# The innermost twenty electrons

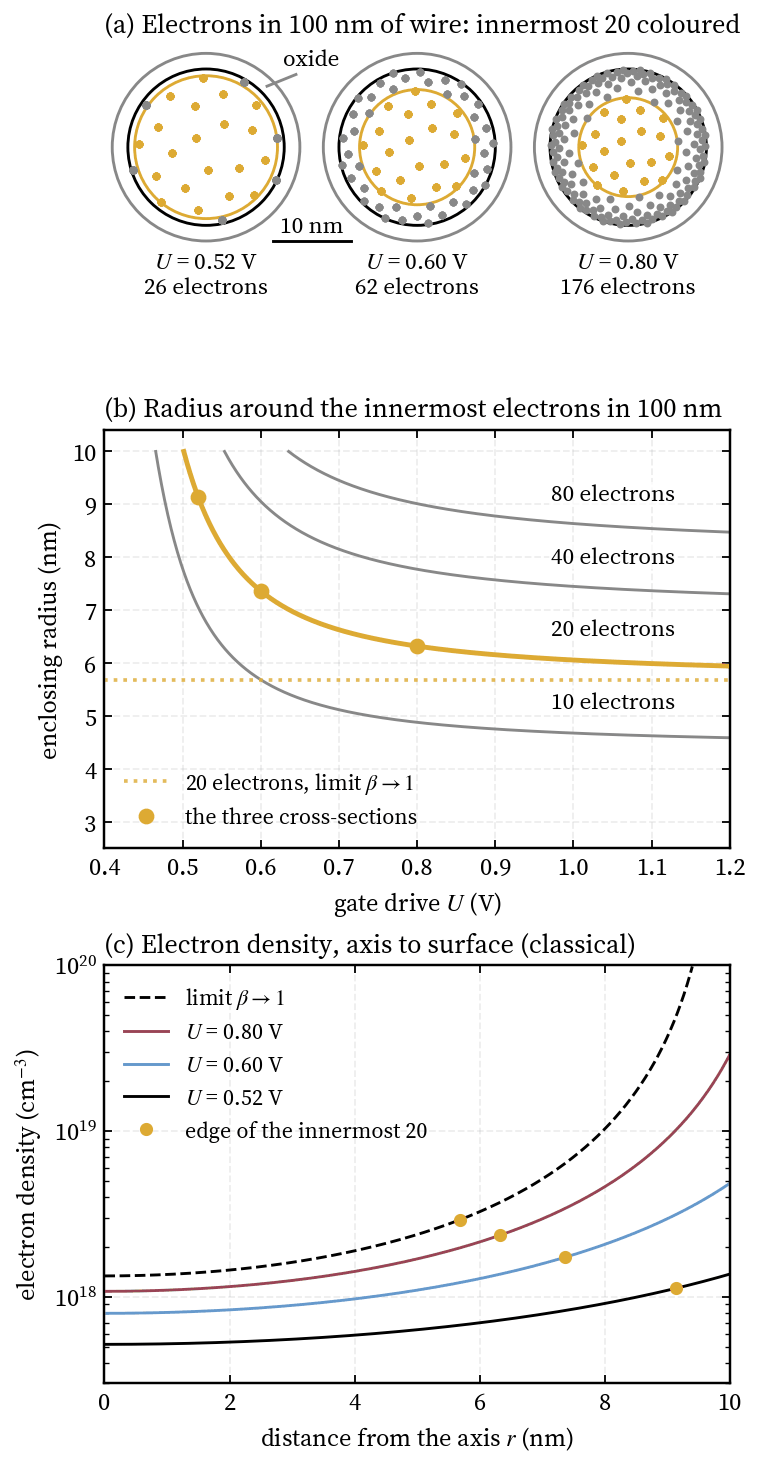

Fresh result: classical electrons in an undoped silicon wire at 300 K, 10 nm in radius, with gate and oxide all round. I'm following the yellow group, the twenty electrons nearest the axis in 100 nm of length. "Twenty" is a count in a smooth average density; individual electrons may swap places.

The gate pulls electrons outwards, yet in (a) the yellow circle shrinks as the gate drive $U$ rises. In (c) I notice something else. On each curve, compare the height at the left end with the height at the yellow dot. The dots move inwards and upwards, but the vertical step from axis to dot looks the same on all four curves.

**Idea.** In a long, round wire, the electrons outside the yellow circle produce no field inside it, and neither does the gate. The group's internal field comes from its own charge alone. Suppose all its radii shrink by a factor $s$:

- the same twenty electrons fill $1/s^2$ of the area, so the density rises by $s^2$;
- the field rises by $s$, over distances shorter by $s$, so the potential differences stay the same;
- classical density ratios depend only on those differences, so they stay the same too.

The group can therefore contract as a scaled copy of itself. If so, axis density times yellow radius squared must stay constant.

**Test, 0.52 V to 0.80 V.** Radii from (b): about 9.1 and 6.3 nm.

$$\left(\frac{9.1}{6.3}\right)^2\approx 2.1$$

Axis densities from (c): about $5.2\times10^{17}$ and $1.1\times10^{18}$ cm$^{-3}$.

$$\frac{1.1\times10^{18}}{5.2\times10^{17}}\approx 2.1$$

It holds. The constant step also has a size in volts. On the dashed curve the density goes from about 1.3 to $2.9\times10^{18}$ cm$^{-3}$, a factor of 2.2, so the potential rises from axis to edge by

$$25.9\ \text{mV}\times\ln 2.2\approx 20\ \text{mV}.$$

The group carries the same 20 mV with it through the whole squeeze.

**Why does the squeeze stop?** The scaling has to apply to the whole profile. Continued outwards, each density curve diverges at some radius, and that radius shrinks in step with the yellow circle. It must stay outside the silicon. On the dashed curve it has just reached the surface, at 10 nm, so there is no room for a smaller copy. The dotted line in (b) is where this leaves the twenty. The gap between it and the 0.80 V marker is all the contraction they have left, however many electrons join the crowd at the wall.

**Note for the real wire.** This stop belongs to the classical model. With quantum confinement by hard walls, the density at 0.80 V peaks about 2 nm below the oxide, and the axis density is already about 10% above the classical ceiling.